POWER SAVING FROM N-WAY PARALLELISM AT CONSTANT THROUGHPUT

QUESTION

A digital filter delivers f output samples per second from one arithmetic unit at supply voltage V. It is replaced by N copies of that unit, which share the work and together still deliver f samples per second. The supply is lowered until each copy just finishes in the time available to it.

(a) Derive the dependence of the unit's delay on supply voltage for square-law transistors.
(b) Find the time available to each of the N units and the condition on the reduced supply U.
(c) Show that this condition has one solution above the threshold voltage, and solve for it.
(d) Derive the ratio of the switching powers, including the overhead of routing and multiplexing.
(e) Find the largest overhead for which power is saved, and show how the threshold voltage limits the saving.
(f) Evaluate the result for a four-way filter.

PREMISES AND CONVENTIONS

P1. The filter is nonrecursive. With L coefficients c[k], its output is

y[n] = Σ c[k] x[n − k], with k running from 0 to L − 1.

No output is needed to compute another output.

P2. All transistors have the same threshold magnitude VT, with 0 < VT < V. Voltages of p-type transistors are counted as magnitudes. A conducting transistor with the full supply V on its gate has the saturation current

I_sat = (K/2)(V − VT)²,

where K is independent of V. A series or parallel group of transistors is represented by one effective K.

P3. Every node has a constant capacitance to ground and swings between 0 and the supply voltage. While a gate moves its output through the first half of the swing, the mean current is η I_sat. The factor η may differ from gate to gate, but it does not change with supply voltage.

P4. The delay of a gate is the time from a step at its input to the crossing of half the supply voltage at its output. The delay of a path is the sum of its gate delays. The time required by the unit's registers is counted in this path and follows the same voltage law.

P5. The original unit has no timing slack at V: its longest path takes one full sample period T = 1/f.

P6. The N units are identical to the original one. The circuits that distribute inputs and collect outputs run from the same reduced supply, meet their own timing, and take no time from the interval allotted to a unit.

P7. Power means switching power, the mean power drawn from the supply to charge node capacitances.

SOLUTION (a): DELAY AND SUPPLY VOLTAGE

Consider gate i, which drives a capacitance C_i. On a falling edge its output goes from V to V/2. On a rising edge it goes from 0 to V/2. In both cases the charge moved has the magnitude

Q_i = C_i V/2.

The delay is this charge divided by the mean current. By P2 and P3,

t_i = (C_i V/2) / [η_i (K_i/2)(V − VT)²]
    = [C_i/(η_i K_i)] · V/(V − VT)².

The two factors 1/2 cancel. The bracket contains no supply voltage, so every gate delay has the same voltage dependence. Adding the delays along the longest path gives

t(V) = B g(V), with g(V) = V/(V − VT)²,   (1)

where B = Σ C_i/(η_i K_i) is a constant of the path. If another path has the constant B′, its delay is B′ g(V). The order of the path delays is therefore the order of their constants, and the longest path at V is also the longest path at every other supply above VT.

SOLUTION (b): TIME AVAILABLE AND CONDITION ON THE SUPPLY

Number the units j = 0, 1, …, N − 1. Assign to unit j the outputs y[mN + j], where m is an integer. Each output index belongs to exactly one unit, because division of an integer by N leaves one remainder between 0 and N − 1.

By P1, a unit can compute its output from input samples without waiting for another unit. It starts on output n at time nT and receives its next task at time (n + N)T. Its input window is held in registers during this interval. The time available is therefore

(n + N)T − nT = NT.

Each unit delivers one output per interval NT. The N units together deliver

N · 1/(NT) = 1/T = f

outputs per second, so the throughput is unchanged. The computation time allotted to one output has grown from T to NT.

Let W be a possible reduced supply, with W > VT. The units finish in time if

t(W) ≤ NT.

By P5, T = t(V). Inserting equation (1) on both sides gives

B g(W) ≤ N B g(V).

The units are identical to the original one, so B is the same on both sides and cancels:

W/(W − VT)² ≤ N V/(V − VT)².   (2)

To find the lowest supply that satisfies this inequality, the slope of g is needed. The quotient rule gives

dg/dW = [(W − VT)² − 2(W − VT)W]/(W − VT)⁴
      = −(W + VT)/(W − VT)³.   (3)

For W > VT the numerator W + VT and the denominator are positive, so the slope is negative. The delay rises steadily as the supply is lowered. The lowest permitted supply U is therefore the one at which inequality (2) becomes an equality:

U/(U − VT)² = N V/(V − VT)², with U > VT.   (4)

Part (d) shows that switching power increases with supply voltage. The lowest permitted supply is thus also the one with the lowest switching power for the given N and overhead.

SOLUTION (c): EXISTENCE, UNIQUENESS AND CLOSED FORM

As W approaches VT from above, g(W) grows without bound. As W grows without bound, g(W) tends to zero. Since g is continuous and strictly decreasing between these limits, it takes every positive value once. Equation (4) therefore has one solution above VT.

For N > 1 the right side of (4) is N g(V), which is larger than g(V). A larger g belongs to a smaller supply, so

VT < U < V for N > 1.

To solve for U, define

λ = N V/(V − VT)²,   (5)

which has the unit 1/V, and write x = U − VT. Equation (4) becomes

(x + VT)/x² = λ.

Multiplication by x², which is not zero, gives the quadratic equation

λ x² − x − VT = 0.

Its two roots are

x = [1 ± √(1 + 4 λ VT)]/(2λ).

The square root is larger than 1 because λ VT is positive. The lower sign therefore gives a negative x, which means a supply below VT, and is rejected. The upper sign gives the required solution:

U = VT + [1 + √(1 + 4 λ VT)]/(2λ).   (6)

Check for N = 1. Here U = V satisfies equation (4). Since the solution above VT is unique, equation (6) yields U = V, as it must when there is a single unit.

SOLUTION (d): RATIO OF THE SWITCHING POWERS

First find the energy drawn in one charging event. A node of capacitance C_i is charged from 0 to V by a current i(t) from a supply of constant voltage V. The supply delivers

E_i = ∫ V i dt = V ∫ i dt = V · C_i V = C_i V².

The result depends on the total charge and not on the time course of the current. When the node is discharged, its charge flows to ground and the supply delivers no further energy to it.

The same energy follows from the losses. The charged node stores

∫ C_i v dv = C_i V²/2, with v running from 0 to V.

The other half of the delivered energy is dissipated during charging, and the stored half is dissipated during discharging. One complete cycle therefore dissipates C_i V².

Let α_i be the mean number of charging events of node i per output sample. Define the switched capacitance per sample as

C = Σ α_i C_i,

where the sum runs over all nodes of the original filter. The mean energy per sample is C V². At f samples per second the original switching power is

P_1 = C V² f.   (7)

In the parallel filter, take the same mean switched capacitance C for each sample computed by a unit. Let hC, with h ≥ 0, be the additional mean capacitance charged per output sample. It contains the routing, the multiplexers, the added registers and their clock connections. A node in this overhead that is charged once in every sample period is counted with its full capacitance. A node that is charged once in every N sample periods is counted with 1/N of its capacitance. The fraction h thus measures switched capacitance per output, not circuit area.

Each unit handles f/N samples per second. Sharing the overhead equally among the units for the purpose of counting, the power associated with one unit is

(1 + h) C U² · f/N.

There are N such contributions, so

P_N = N · (1 + h) C U² · f/N = (1 + h) C U² f.   (8)

The number of units cancels: there are N times as many units, and each works at 1/N of the original rate. Dividing (8) by (7) also cancels C and f:

r = P_N/P_1 = (1 + h)(U/V)².   (9)

Equations (5), (6) and (9) are the required result. The fractional power saving is

s = 1 − r = 1 − (1 + h)(U/V)².   (10)

If the supply were left at V, the ratio would be 1 + h, which is not below 1. The saving therefore comes from the lower supply that the longer computation time permits, and not from the division of the work itself.

SOLUTION (e): PERMITTED OVERHEAD AND LIMIT SET BY THE THRESHOLD

Power is saved when r < 1. Equation (9) turns this condition into

h < h_max, with h_max = (V/U)² − 1.   (11)

At h = h_max the gain from the lower supply is cancelled by the added capacitance. For N > 1 the limit h_max is positive because U < V.

To show the role of the threshold, use the dimensionless quantities

a = VT/V and u = U/V.

Dividing all voltages in (4) by V gives

u/(u − a)² = N/(1 − a)².   (12)

The corresponding form of (6) is

u = a + (1/2) · [(1 − a)²/N] · [1 + √(1 + 4aN/(1 − a)²)].   (13)

Two limits follow.

Limit 1: zero threshold. For a = 0, equation (13) gives u = 1/N. The power ratio becomes

r = (1 + h)/N².

Limit 2: many units at a fixed overhead fraction. In (13) the second term contains one part proportional to 1/N and one part that falls as 1/√N. Both vanish as N grows without bound, so u tends to a and

r → (1 + h)(VT/V)².

At a fixed h, the reduced supply approaches the threshold but does not cross it.

For N > 1 and 0 < a < 1, the reduced supply also lies above the value 1/N of the zero-threshold case. There are two cases.

Case Na ≥ 1. Then u > a ≥ 1/N.

Case Na < 1. Insert the trial value u = 1/N into the left side of (12):

(1/N)/(1/N − a)² = N/(1 − Na)².

Since 0 < 1 − Na < 1 − a, this is larger than the required value N/(1 − a)². The left side of (12) decreases with u, so the solution must lie above the trial value. Again u > 1/N.

Combining both bounds with (9) gives, for N > 1,

r > (1 + h) · max(a², 1/N²).   (14)

The return from further parallelism can be stated as a local exponent. Treat N as a continuous variable and keep a and h fixed. The logarithm of (12) is

ln u − 2 ln(u − a) = ln N − 2 ln(1 − a).

Differentiation gives

[1/u − 2/(u − a)] du = dN/N.

The bracket equals

−(u + a)/[u(u − a)].

Therefore

d(ln u)/d(ln N) = −(u − a)/(u + a).

Because r is proportional to u² at fixed h, its local exponent is

p = d(ln r)/d(ln N) = −2(u − a)/(u + a).   (15)

For a = 0 the exponent is −2, in agreement with Limit 1. For a > 0 its magnitude is below 2. The derivative of (u − a)/(u + a) with respect to u is [(u + a) − (u − a)]/(u + a)², which is positive. As N grows and u falls, the magnitude of p therefore decreases. At fixed h, each further relative increase of N brings a smaller relative reduction in power.

SOLUTION (f): FOUR-WAY DIGITAL FILTER

The original filter runs from V = 3.3 V. The model uses an assumed threshold voltage VT = 0.6 V and an assumed overhead fraction h = 0.2. The number of parallel units is N = 4.

Step 1. Equation (5) gives

λ = N V/(V − VT)² = 1.811 V⁻¹.

Step 2. Equation (6) gives the reduced supply

U = VT + [1 + √(1 + 4 λ VT)]/(2λ) = 1.515 V.

This value lies between VT and V, as required.

Step 3. The delay condition is checked by substitution:

g(V) = V/(V − VT)² = 0.4527 V⁻¹,
g(U) = U/(U − VT)² = 1.811 V⁻¹.

Their ratio is g(U)/g(V) = 4.000. Each unit is slower by the factor N, which fills the available time NT.

Step 4. The supply ratio is U/V = 0.4590. Equation (9) gives the power ratio

r = (1 + h)(U/V)² = 0.2528.

Step 5. The fractional saving from (10) is

s = 1 − r = 74.7 %.

Step 6. Equation (11) gives the break-even overhead h_max = 3.75. The assumed overhead is below this limit. From (15), the local exponent at this operating point is p = −0.865.

Result for the model filter: at unchanged throughput, the four-way version runs from 1.51 V and draws 25.3 % of the original switching power.

The power ratio r is plotted against the number of units N, treated as a continuous variable, at fixed V = 3.3 V and h = 0.2, for VT = 0.6 V and for zero threshold. Both curves start at 1 + h for a single unit, but only the zero-threshold curve keeps falling as 1/N². The curve for VT = 0.6 V flattens towards its limit (1 + h)(VT/V)² = 0.0397, so each further doubling of N saves less.

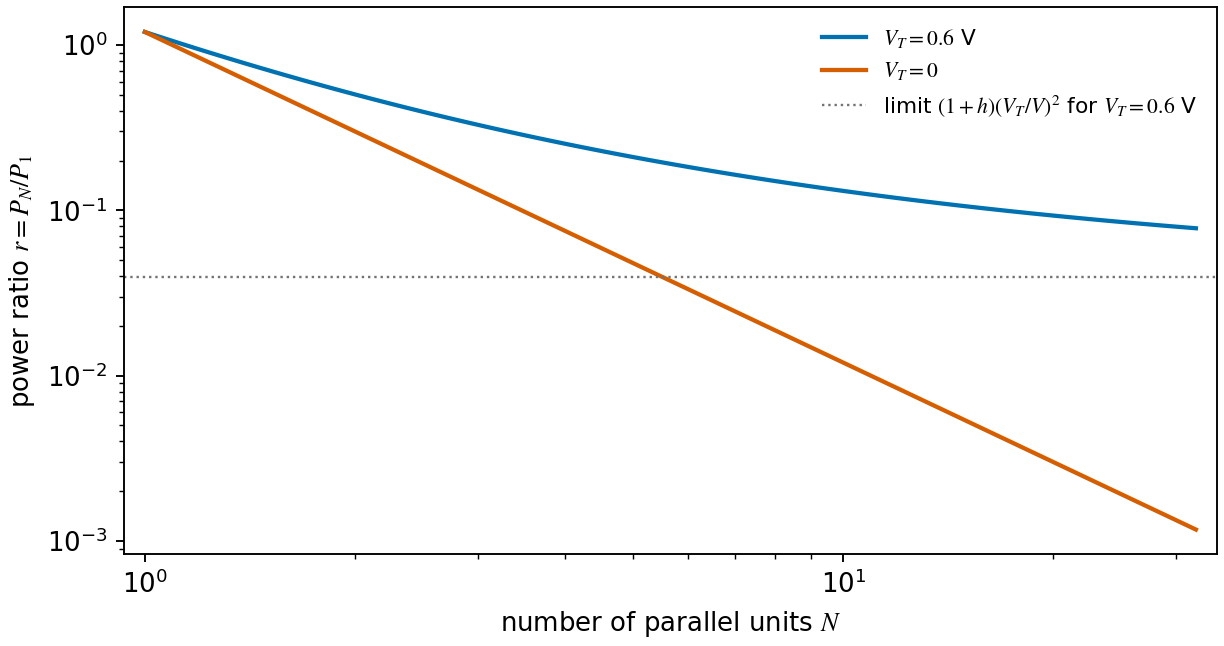

